SOLUTION KEY: ELECTRON EXCHANGE BETWEEN A METAL GATE AND AN OXIDE DEFECT

PROBLEM (30 marks)

A model defect in a gate oxide exchanges single electrons with the metal gate. Its reorganisation energy is Λ = 1.2 eV (assumed), the temperature is T = 298 K, and its level lies at the Fermi level of the metal, E = 0. Predict the sign and size of the effect on the transfer rates, first by reasoning and then by calculation, when

(a) the level is raised to E = 0.1 eV;
(b) the level, already raised to E = Λ, is raised further to E = 1.8 eV;
(c) the defect is replaced by one with Λ = 1.0 eV (assumed), at E = 0;
(d) the original defect is heated to 398 K, at E = 0;
(e) the original defect is heated to 398 K, with E held at 0.1 eV.

PREMISES AND CONVENTIONS

The occupied and empty defect have classical harmonic free-energy curves of equal curvature. Coupling to the metal is weak, so the golden rule applies. The coupling V and the metal's density of states ρ do not depend on energy or temperature and are the same in all parts. The metal electrons follow the Fermi distribution.

Moving an electron from the defect to a metal state at energy ε above the Fermi level costs the free energy ε − E. "Oxidation" (ox) means that the defect loses its electron, "reduction" (red) that it gains one. Energies are divided by kT:

λ = Λ/kT, η = E/kT, x = ε/kT.

At the start λ = 46.7. Positive η favours oxidation.

THE RATE AND ITS CLOSED FORM (8 marks)

Summing the golden-rule rate over the empty metal states gives

W_ox = W∞ k_ox/√(4πλ), with W∞ = 2πV²ρ/ħ,

k_ox(η) = ∫ dx exp[−(λ + x − η)²/(4λ)] / (1 + e^(−x)), x from −∞ to ∞.

This is the Marcus-Hush-Chidsey integral. Reduction draws on the filled states:

k_red(η) = ∫ dx exp[−(λ − x + η)²/(4λ)] / (1 + e^x) = k_ox(−η).

The two integrands differ by the factor e^η at every x, so k_ox/k_red = e^η. This is detailed balance.

Expanding the square gives a second form of the integral:

k_ox = e^(−λ/4 + η/2) J(λ, η), J = ∫ dx exp[−(x − η)²/(4λ)] / [2 cosh(x/2)].

For a closed form, first replace the Fermi factor by a step at x = 0. The integral becomes √(πλ) erfc[(λ − η)/(2√λ)], which is used for η > 0. For η < 0, detailed balance demands e^η times the same function of |η|. The factor 1/(1 + e^(−η)) tends to 1 on the far positive side and to e^η on the far negative side, so it joins the two branches. The remaining kink at η = 0 is removed by writing √(1 + √λ + η²) for |η|. The offset 1 + √λ is an interpolation choice, not a consequence of the integral. The result is

k_ox/red ≈ √(πλ) [1 + e^(∓η)]^(−1) erfc{[λ − √(1 + √λ + η²)]/(2√λ)},

with the upper sign for oxidation. Three properties follow.

1. The erfc factor is even in η, so k_ox/k_red = e^η is kept.
2. For η → ∞ the erfc factor tends to 2, and k_ox tends to √(4πλ). Hence W_ox tends to W∞.
3. The difference k_ox − k_red is √(πλ) tanh(η/2) times the erfc factor. It changes sign with η.

Check at the starting point, η = 0. The closed form gives W/W∞ = 1.38 × 10⁻⁶; numerical integration gives 1.04 × 10⁻⁶. The closed form is too high by 32 percent. Each part below therefore quotes the change from both.

(a) LEVEL RAISED TO 0.1 eV (5 marks)

Reasoning. A higher level makes it easier for the electron to leave, so oxidation speeds up and reduction slows down. In J, a Gaussian centred at η overlaps with 1/[2 cosh(x/2)], centred at 0. Both are even about their centres and fall away from them, so the overlap is largest at η = 0. The oxidation rate therefore grows by less than e^(η/2), and the reduction rate falls to less than e^(−η/2) of its old value. Here η = 3.89, so the two bounds are 7.01 and 0.143.

Calculation.
Oxidation rate: multiplied by 5.12 (closed form), 6.51 (integral).
Reduction rate: multiplied by 0.104 (closed form), 0.133 (integral).

The new ratio of the two rates is e^η = 49.1 in both calculations. The closed form understates the rise because it starts too high: its excess over the integral shrinks from 32 percent at η = 0 to 4.0 percent at the new level.

(b) LEVEL RAISED FROM E = Λ TO 1.8 eV (4 marks)

Reasoning. Put u = x − η in k_ox. The Gaussian then no longer contains η, and the factor 1/[1 + e^(−u−η)] grows with η at every u. The oxidation rate thus keeps rising with the level, but it cannot pass W∞. At η = λ the Gaussian is centred on the Fermi level. The Fermi factors at x and −x add up to 1, so the integral is half its saturation value. The further rise must therefore increase the rate by a factor between 1 and 2.

Calculation.
W_ox/W∞ at E = Λ: 0.503 (closed form), 0.500 (integral).
W_ox/W∞ at E = 1.8 eV: 0.992 (closed form), 0.991 (integral).
Oxidation rate: multiplied by 1.97 (closed form), 1.98 (integral).

The same step of 0.6 eV, taken from E = 0, would multiply the rate by 5950 (closed form) or 8410 (integral). The response to the level thus depends on where the step begins.

The oxidation rate W_ox/W∞, from the integral, is plotted on a logarithmic scale against the level E, with Λ = 1.2 eV and T = 298 K held fixed. It climbs steeply between E = 0 and E = Λ/2, but is almost flat over the equally long step that begins at E = Λ.

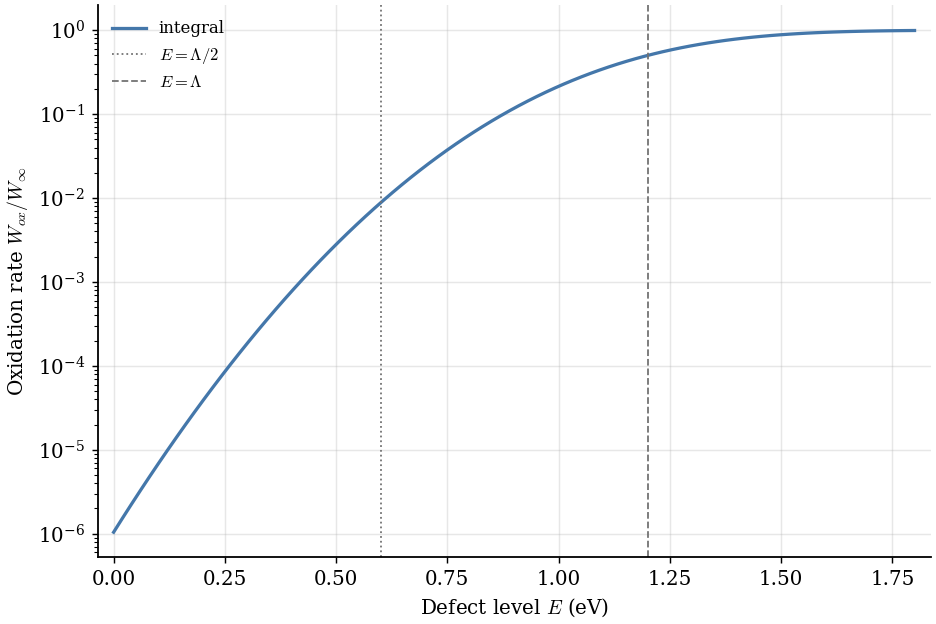

(c) REORGANISATION ENERGY LOWERED TO 1.0 eV (4 marks)

Reasoning. At η = 0 both rates equal

W0 = W∞ e^(−λ/4) J(λ, 0)/√(4πλ).

A smaller λ lowers the barrier λ/4, so both rates rise. Two observations bracket the size when λ falls from λ0 to λ1:

• J(λ, 0) falls when λ falls, because its Gaussian narrows. The rate therefore grows by less than e^((λ0−λ1)/4) √(λ0/λ1).
• J/√(4πλ) is the average of 1/[2 cosh(x/2)] over a normalised Gaussian. It rises when the Gaussian narrows towards the peak at x = 0. The rate therefore grows by more than e^((λ0−λ1)/4).

With λ1 = 38.9 the factor must lie between 7.01 and 7.68.

Calculation.
Both rates: multiplied by 7.25 (closed form), 7.61 (integral).

Both values lie inside the bracket. The ratio of oxidation to reduction stays at 1, since η has not changed.

(d) TEMPERATURE RAISED TO 398 K AT E = 0 (4 marks)

Reasoning. With η = 0 and W∞ fixed, W0 depends on Λ and T through λ = Λ/kT alone. Heating therefore acts like a reduction of Λ, and both rates rise. The change in part (c), for example, equals that from heating the original defect to 358 K. At 398 K, λ is 35.0, and the bracket from part (c) now runs from 18.8 to 21.8.

Calculation.
Both rates: multiplied by 19.9 (closed form), 21.4 (integral).

(e) TEMPERATURE RAISED TO 398 K AT E = 0.1 eV (5 marks)

Reasoning. Setting x = 0 in the Gaussian of J, where 1/cosh(x/2) peaks, gives the leading exponents −(Λ − E)²/(4ΛkT) for oxidation and −(Λ + E)²/(4ΛkT) for reduction. Both barriers are positive, so both rates should rise. Reduction has the higher barrier and should rise more. These exponentials alone predict factors of 11.8 for oxidation and 31.3 for reduction.

Detailed balance fixes the relation between the two factors. Since η falls from 3.89 to 2.92, the reduction factor must exceed the oxidation factor by e^(0.978) = 2.66.

Calculation.
Oxidation rate: multiplied by 13.8 (closed form), 13.4 (integral).
Reduction rate: multiplied by 36.6 (closed form), 35.7 (integral).

The ratio W_ox/W_red falls from 49.1 to 18.5: heating speeds up both directions but weakens the preference for the empty defect.

For equal numbers of occupied and empty defects, the net flow is proportional to W_ox − W_red. Its factor tanh(η/2) falls from 0.960 to 0.897, while the erfc factor rises. The closed form gives a net flow multiplied by 13.3, slightly less than for oxidation alone.

SUMMARY OF THE OXIDATION RATE

Change | closed form | integral
(a) E from 0 to 0.1 eV | × 5.12 | × 6.51
(b) E from Λ to 1.8 eV | × 1.97 | × 1.98
(c) Λ from 1.2 to 1.0 eV, E = 0 | × 7.25 | × 7.61
(d) T from 298 to 398 K, E = 0 | × 19.9 | × 21.4
(e) T from 298 to 398 K, E = 0.1 eV | × 13.8 | × 13.4

Every sign agrees between the two columns. In (a), (c) and (d), where the comparison involves the rate at η = 0, the closed form gives the smaller change.